Line-of-centres cross section and rate constant: solution key

Problem

Two species react in binary collisions, X + Y → products. Treat them as spheres that react when, at contact, the kinetic energy of their approach along the line joining the centres reaches a threshold E₀.

(a) Find the energy along the line of centres in terms of the collision energy and the impact parameter.
(b) Derive the reaction cross section.
(c) Express the thermal rate constant as an average over a cross section.
(d) Evaluate this average for the cross section of (b), and confirm it by a flux calculation.
(e) Find the activation energy and relate it to the energies of the pairs that react.
(f) Find the pre-exponential factor and the steric factor.
(g) Evaluate the results for a model of O + N₂ → NO + N at 3000 K.

Premises and conventions

P1. The gas is uniform and dilute. It contains two different species X and Y, with masses m₁ and m₂ and number densities n₁ and n₂. Their translation obeys classical, non-relativistic mechanics. Collisions involve two particles at a time, and the positions and velocities of two partners are uncorrelated before they meet.

P2. X and Y are spheres of radii r₁ and r₂. No force acts on them while the distance between their centres exceeds the contact distance d = r₁ + r₂. Rotation and vibration neither supply energy to the collision nor affect its outcome.

P3. A pair in contact reacts if the kinetic energy of its relative motion along the line of centres is at least E₀, and otherwise rebounds elastically. The threshold E₀ > 0 and the distance d are independent of collision energy and temperature.

P4. Each species has a Maxwell velocity distribution at the common temperature T, with no mean flow. These distributions are maintained while the reaction proceeds.

The rate constant k is defined so that the number of forward reaction events per unit volume and time is k n₁n₂. Each event removes one X and one Y, so the forward reaction contributes −k n₁n₂ to both dn₁/dt and dn₂/dt. Energies and rate constants refer to one pair; multiplication by the Avogadro constant gives the molar quantities. The Boltzmann constant is kB, and the product kBT is treated as one factor, so that E/kBT means E/(kBT).

We use the gamma integral

∫₀^∞ yⁿ exp(−y) dy = Γ(n + 1),

which equals 1, 1 and 2 for n = 0, 1 and 2, and equals √π/2 and 3√π/4 for n = 1/2 and 3/2.

(a) Energy along the line of centres

Step 1. Separate the motion of the centre of mass.

Let the vectors c₁ and c₂ be the velocities of X and Y. Define the total mass M, the reduced mass μ, the centre-of-mass velocity C and the relative velocity g by

M = m₁ + m₂,   μ = m₁m₂/M,
C = (m₁c₁ + m₂c₂)/M,   g = c₁ − c₂.   (1)

The relative speed is v = |g|. Solving for the two velocities gives

c₁ = C + (m₂/M)g,   c₂ = C − (m₁/M)g.   (2)

Insert (2) into the total kinetic energy. The cross terms are +μ C·g and −μ C·g, and they cancel. The terms in v² have the coefficient m₁m₂(m₂ + m₁)/(2M²) = μ/2. Hence

½m₁|c₁|² + ½m₂|c₂|² = ½M|C|² + ½μv².   (3)

Conservation of momentum keeps C constant, so the first term on the right is unchanged by the collision. The second term is the collision energy, E = ½μv².

Step 2. Locate the point of contact.

Let R be the vector from the centre of Y to the centre of X, and let r be its length. By P2, R moves along a straight line at constant velocity until contact. The impact parameter b is the distance of this line from the origin. Choose the third axis along g, the first axis through the point of the line nearest to the origin, and t = 0 as the time at which the undisturbed motion would pass that point. Then

R(t) = (b, 0, vt),   r(t) = (b² + v²t²)^(1/2).   (4)

For b > d the distance r stays above d, and the spheres miss each other. For b ≤ d the equation r = d has the roots t = ±(d² − b²)^(1/2)/v. Contact occurs at the earlier root, the one with the minus sign.

Step 3. Project the velocity on the line of centres.

The component of g along R is dr/dt, and (4) gives dr/dt = v²t/r. At contact the speed of approach u = −dr/dt is therefore

u = v(d² − b²)^(1/2)/d = v(1 − b²/d²)^(1/2).   (5)

The line of centres is normal to the spheres at the point of contact. The kinetic energy along it, Eₙ = ½μu², is

Eₙ = E(1 − b²/d²).   (6)

A head-on collision, b = 0, has Eₙ = E, and a grazing collision, b = d, has Eₙ = 0. The remainder E − Eₙ = Eb²/d² belongs to the tangential motion. Since the angular momentum of the relative motion has the magnitude L = μvb, this remainder equals the centrifugal energy at contact, L²/(2μd²).

(b) The cross section

Step 4. Find the impact parameters that lead to reaction.

By P3 and (6), a pair in contact reacts when

E(1 − b²/d²) ≥ E₀.   (7)

For E < E₀ no impact parameter satisfies (7), because the left side is at most E. For E ≥ E₀, divide by E and rearrange to obtain b²/d² ≤ 1 − E₀/E. The largest reactive impact parameter is thus

bₘ = d(1 − E₀/E)^(1/2).   (8)

Because bₘ < d, every trajectory with b ≤ bₘ does reach contact. The reaction probability W(b, E) is 1 for E ≥ E₀ and b ≤ bₘ, and is 0 otherwise.

Step 5. Sum over impact parameters.

Let a uniform beam of X, with J particles per unit area and time, approach one Y at collision energy E. The number that pass per unit time through the ring between b and b + db is J·2πb db, and the fraction W of them react. The reaction cross section is defined as the number of reactions per unit time divided by J:

σ(E) = ∫₀^∞ W(b, E) 2πb db.   (9)

Above threshold the integral is that of 2πb from 0 to bₘ, which is πbₘ². With (8), the line-of-centres cross section is

σ(E) = πd²(1 − E₀/E) for E ≥ E₀,
σ(E) = 0 for E < E₀.   (10)

The cross section is continuous at threshold. Above threshold its slope πd²E₀/E² is positive, and starts from the value πd²/E₀. It reaches πd²/2 at E = 2E₀ and tends to πd² as E → ∞. The area πd² is the cross section for contact of any kind, obtained from (9) by setting W = 1 for all b ≤ d.

(c) From the cross section to the rate constant

In this part σ(E) is any bounded, non-negative cross section that does not depend on temperature.

Step 6. Count the reactive collisions.

Let f₁(c₁) and f₂(c₂) be the velocity distributions, each normalised to 1. Seen from a Y of velocity c₂, the X particles with velocities in the element d³c₁ form a beam of flux v n₁f₁ d³c₁. By the definition of σ, they cause σv n₁f₁ d³c₁ reactions per unit time. There are n₂f₂ d³c₂ such Y particles per unit volume, and by P1 the two factors may be multiplied. Since X and Y are different species, each pair is counted once. Integration over both velocities and division by n₁n₂ give

k = ∫∫ σ(E) v f₁(c₁) f₂(c₂) d³c₁ d³c₂.   (11)

Step 7. Obtain the distribution of the relative speed.

By P4,

fᵢ(cᵢ) = (mᵢ/(2πkBT))^(3/2) exp(−mᵢ|cᵢ|²/(2kBT)),   i = 1, 2.

The exponent of the product f₁f₂ contains the total kinetic energy, which splits according to (3). The prefactor splits in the same way, because m₁m₂ = Mμ. For each Cartesian component the transformation (2) has the determinant −m₁/M − m₂/M = −1, so d³c₁ d³c₂ = d³C d³g. Therefore

f₁f₂ d³c₁ d³c₂ = (M/(2πkBT))^(3/2) exp(−M|C|²/(2kBT)) d³C
× (μ/(2πkBT))^(3/2) exp(−μv²/(2kBT)) d³g.   (12)

The first factor is a normalised Maxwell distribution for the mass M. The quantity σv does not depend on C, so this factor integrates to 1. Nor does σv depend on the direction of g, so integration over directions replaces d³g by 4πv² dv. This leaves k = ∫₀^∞ σ v f(v) dv, where

f(v) = 4π(μ/(2πkBT))^(3/2) v² exp(−μv²/(2kBT)).   (13)

The relative speed thus has the Maxwell distribution of a single particle of mass μ at the temperature T.

Step 8. Change from speed to energy.

With v = (2E/μ)^(1/2) and dv = dE/(2μE)^(1/2), the probability f(v) dv becomes F(E) dE, where

F(E) = 2(E/π)^(1/2) (kBT)^(−3/2) exp(−E/kBT).   (14)

The gamma integral with n = 1/2 shows that F is normalised. With n = 3/2 it gives the mean relative energy of all pairs in the gas:

⟨E⟩ = (2/√π)(3√π/4) kBT = (3/2)kBT.   (15)

Multiplying (14) by σ(E) and by v = (2E/μ)^(1/2), and integrating, gives the required average:

k(T) = (8/(πμ))^(1/2) (kBT)^(−3/2) ∫₀^∞ E σ(E) exp(−E/kBT) dE.   (16)

Step 9. Identify the mean speed and the collision rate.

The same average with σ left out is the mean relative speed. The integral in (16) is then (kBT)², so

⟨v⟩ = (8kBT/(πμ))^(1/2).   (17)

With the reduced energy x = E/kBT, equation (16) takes the form

k(T) = ⟨v⟩ ∫₀^∞ σ(x kBT) x exp(−x) dx.   (18)

For the constant cross section πd², equation (18) counts every contact. The number of collisions per unit volume and time is therefore Z n₁n₂, with the collision rate constant

Z = πd²⟨v⟩.   (19)

The integrand shows that the reduced energies of these collisions have the normalised distribution x exp(−x). This differs from (14) by a factor proportional to v, because a pair collides at a rate proportional to its relative speed.

(d) The line-of-centres rate constant

Step 10. Carry out the thermal average.

Put x₀ = E₀/kBT. By (10), the product σx vanishes for x < x₀ and equals πd²(x − x₀) for x ≥ x₀. Equation (18) becomes

k = πd²⟨v⟩ ∫ (x − x₀) exp(−x) dx,   x from x₀ to ∞.

Substitute y = x − x₀, which runs from 0 to ∞. The integral is then

exp(−x₀) ∫₀^∞ y exp(−y) dy = exp(−x₀).

Hence the line-of-centres rate constant is

k(T) = πd² (8kBT/(πμ))^(1/2) exp(−E₀/kBT) = Z exp(−E₀/kBT).   (20)

It is an area times a speed, that is, a volume per unit time, as the definition of k requires. For E₀ → 0 it tends to Z. The ratio k/Z = exp(−x₀) is the fraction of all collisions that react.

Step 11. Confirm the result by the flux through the contact sphere.

Reaction takes place when the centre of X crosses the sphere r = d around Y with an inward normal speed u of at least u₀ = (2E₀/μ)^(1/2). Particles that arrive at this sphere from outside have not yet met Y. By P1 their density is n₁, and their relative velocities follow the second factor of (12). That factor is a product of three Gaussians along any three perpendicular axes. At every point of the sphere, the normal component therefore has the distribution

φ(u) = (μ/(2πkBT))^(1/2) exp(−μu²/(2kBT)).

The reactive flux per unit area is n₁ times the integral of u φ(u) from u₀ to ∞. Since u du = dEₙ/μ, and the sphere has the area 4πd²,

k = 4πd² (2πμkBT)^(−1/2) ∫ exp(−Eₙ/kBT) dEₙ,   Eₙ from E₀ to ∞.   (21)

The integral is kBT exp(−x₀), so k = 4πd²(kBT/(2πμ))^(1/2) exp(−x₀). By (17), (kBT/(2πμ))^(1/2) = ⟨v⟩/4, and (20) is recovered without the use of an impact parameter.

Step 12. Compare with the collisions whose whole energy exceeds the threshold.

By Step 9 and one integration by parts, the fraction of collisions with E ≥ E₀ is

∫ x exp(−x) dx = (1 + x₀) exp(−x₀),   x from x₀ to ∞.   (22)

The fraction that react is exp(−x₀). Among the collisions with E ≥ E₀, the share that react is consequently 1/(1 + x₀). The others have b > bₘ: their tangential motion takes up so much of E that Eₙ falls short of E₀.

(e) The activation energy

Step 13. Differentiate the rate constant.

The Arrhenius activation energy at the temperature T is defined by the local slope of ln k against 1/T:

Eₐ = −kB d(ln k)/d(1/T) = kBT² d(ln k)/dT.   (23)

Here kBT² means kB times T², and k is expressed in a fixed unit, whose choice does not affect the derivative. By P3, d and E₀ are constants, so (20) gives

ln k = constant + ½ ln T − E₀/kBT,
d(ln k)/dT = 1/(2T) + E₀/(kBT²).

Multiplication by kBT² yields

Eₐ = E₀ + ½kBT.   (24)

The activation energy exceeds the threshold by ½kBT. This term comes from the factor T^(1/2) in the mean relative speed.

Step 14. Relate Eₐ to the energy of the reacting pairs.

The integrand of (16), once normalised, is the distribution of collision energy among reaction events. Denote the mean of that distribution by ⟨E⟩ᵣ. Since σ is bounded and the integrand decays exponentially, (16) may be differentiated under the integral sign. The operation kBT² d/dT, applied to ln k, gives −(3/2)kBT from the prefactor. Applied to exp(−E/kBT), it brings down a factor E, so the logarithm of the integral contributes ⟨E⟩ᵣ. With (15) this is Tolman's relation,

Eₐ = ⟨E⟩ᵣ − (3/2)kBT = ⟨E⟩ᵣ − ⟨E⟩.   (25)

For the cross section (10), Step 10 shows that y = (E − E₀)/kBT has the distribution y exp(−y) among reaction events. Its derivative (1 − y) exp(−y) changes from positive to negative at y = 1, and its mean is Γ(3) = 2. The most probable energy E* and the mean energy of the reactive collisions are therefore

E* = E₀ + kBT,   ⟨E⟩ᵣ = E₀ + 2kBT.   (26)

Equation (25) now gives Eₐ = E₀ + 2kBT − (3/2)kBT, in agreement with (24).

The flux picture accounts for the 2kBT in (26). By (21), the excess Eₙ − E₀ is exponentially distributed with the mean kBT. The two tangential velocity components are not restricted by P3, so they keep their Gaussian distributions and each adds ½kBT.

(f) Pre-exponential factor and steric factor

Step 15. Put the result in Arrhenius form.

The pre-exponential factor A at the temperature T is defined by k = A exp(−Eₐ/kBT), with Eₐ taken from (23). Equations (20) and (24) give

A = Z exp(−E₀/kBT) exp(E₀/kBT + ½) = e^(1/2) πd²⟨v⟩.   (27)

Thus A is e^(1/2) times the collision rate constant, and it grows as T^(1/2).

Let A and Eₐ be evaluated at a reference temperature T₀ and then held fixed. They define the Arrhenius expression k₀(T) = A(T₀) exp(−Eₐ(T₀)/kBT). In the ratio of (20) to this expression the factors containing E₀ cancel, leaving

k(T)/k₀(T) = (T/T₀)^(1/2) exp(T₀/(2T) − ½) = exp[(s − 1 − ln s)/2],   (28)

where s = T₀/T. The function s − 1 − ln s and its first derivative vanish at s = 1, and its second derivative 1/s² is positive. On a plot of ln k against 1/T, the Arrhenius line is therefore the tangent at T₀, and the curve (20) lies above it at every other temperature.

Step 16. Introduce the steric factor.

We now modify P3 by one further premise.

P5. A contact that satisfies (7) leads to reaction with a probability p, where 0 < p ≤ 1, and otherwise to an elastic rebound. This steric factor p is independent of b, E and T.

Under P5, W is multiplied by p. Equations (9) and (16) are linear, so the cross section and the rate constant are multiplied by p as well. The constant ln p drops out of the derivative (23), so Eₐ is unchanged. The modified rate constant and pre-exponential factor are

kₚ = p πd²⟨v⟩ exp(−E₀/kBT),   Aₚ = p e^(1/2) πd²⟨v⟩.   (29)

Suppose that observed Arrhenius parameters A(obs) and Eₐ(obs) describe the value and the slope of a rate constant at the temperature T. Matching the slope fixes E₀ through (24). Matching the value then requires Aₚ = A(obs). Hence

E₀ = Eₐ(obs) − ½kBT,
p = A(obs)/[e^(1/2) πd²⟨v⟩],   (30)

with ⟨v⟩ evaluated at the same temperature.

Three consequences follow. First, p and d enter (29) through the product pd², so rate data cannot separate them, and a value of p refers to a stated d. Second, if (30) gives p > 1, the data are incompatible with the premises for that d. Third, the quotient A(obs)/Z is larger than p by the factor e^(1/2). Using that quotient for p in (29), together with E₀ = Eₐ(obs), reproduces the value of the rate constant at T but makes the activation energy too large by ½kBT.

Range of validity: the cross section (10) holds under P1 to P3. The rate constant (20), the activation energy (24) and the pre-exponential factor (27) hold under P1 to P4. Equations (29) and (30) hold when P3 is modified by P5.

(g) Numerical illustration: O + N₂ → NO + N

Take a model of a nitrogen–oxygen process gas at T = 3000 K, with X = O and Y = N₂ treated as spheres that obey the premises. The given masses are m₁ = 16 amu and m₂ = 28 amu. The contact distance d = 0.3 nm and the threshold E₀ = 3.3 eV are assumed parameters. Every result that depends on them belongs to the model and is not a measured property of this reaction.

Collision rate. Equation (1) gives the reduced mass

μ = 10.18 amu = 1.691 × 10⁻²⁶ kg.

The thermal energy is kBT = 0.2585 eV. From (17) and (19),

⟨v⟩ = 2.50 km/s,
πd² = 0.283 nm²,
Z = πd²⟨v⟩ = 7.06 × 10⁻¹⁰ cm³/s.

Rate constant. The reduced threshold is x₀ = E₀/kBT = 12.76, so the fraction of collisions that react is exp(−x₀) = 2.86 × 10⁻⁶. Equation (20) gives

k = 2.02 × 10⁻¹⁵ cm³/s,

which in molar units is 1.22 × 10⁹ cm³/(mol s). By (22), the fraction of collisions with E ≥ E₀ is 3.94 × 10⁻⁵, and 7.26 % of these react.

Reacting pairs. By (26), the most probable energy of a reactive collision is E* = 3.56 eV, and the mean is ⟨E⟩ᵣ = 3.817 eV. At the energy E*, equations (8) and (10) give

bₘ = 0.0809 nm,   σ(E*) = 0.0205 nm².

Arrhenius parameters. Equations (24) and (27) give

Eₐ = 3.429 eV, or 331 kJ/mol,
A = 1.16 × 10⁻⁹ cm³/s.

The activation energy lies 0.129 eV above the threshold. Subtracting ⟨E⟩ = 0.388 eV from ⟨E⟩ᵣ, as (25) prescribes, gives the same Eₐ.

The plot below shows the cross section (10), divided by πd², and the distribution y exp(−y) of y = (E − E₀)/kBT among reaction events, both against the collision energy, for E₀ = 3.3 eV and T = 3000 K. The cross section rises steadily from threshold, but the Boltzmann factor confines most reactions to the first few kBT above E₀. The distribution peaks at E* = E₀ + kBT, where σ is only 7.3 % of πd², and its tail puts the mean ⟨E⟩ᵣ a further kBT higher.

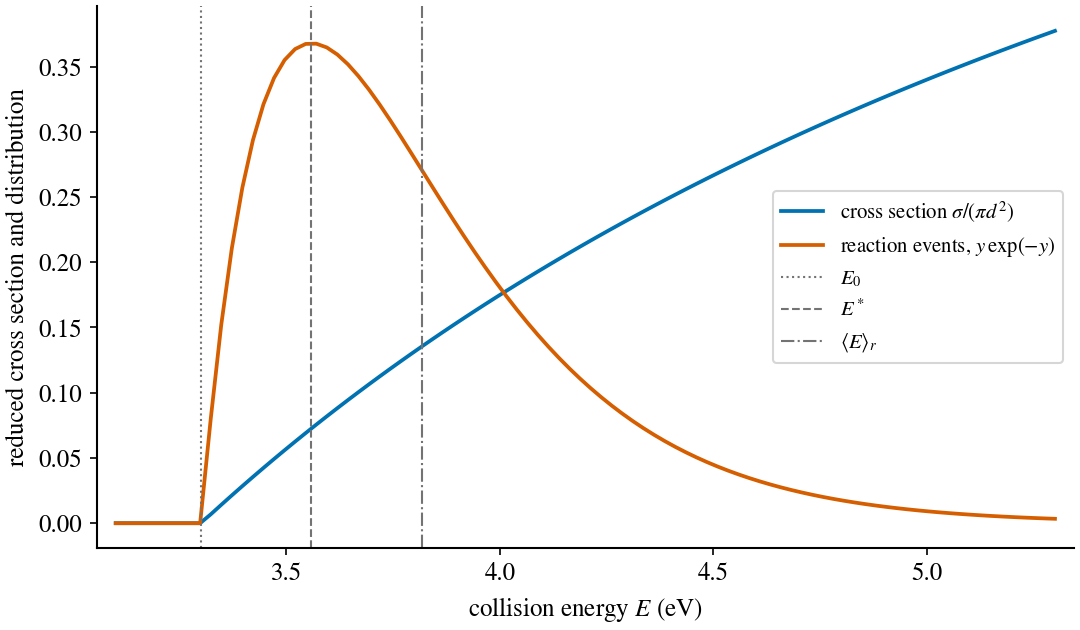

Steric factor. Take as a made-up reading for this exercise A(obs) = 2.0 × 10⁻¹⁰ cm³/s at 3000 K, with Eₐ(obs) equal to the Eₐ just found. Equation (30) then returns the assumed threshold and gives

p = A(obs)/A = 0.172.

This value is below 1, so the reading is compatible with P5 for the assumed d. By (29), the rate constant of the model with this steric factor is

kₚ = p k = 3.47 × 10⁻¹⁶ cm³/s at 3000 K.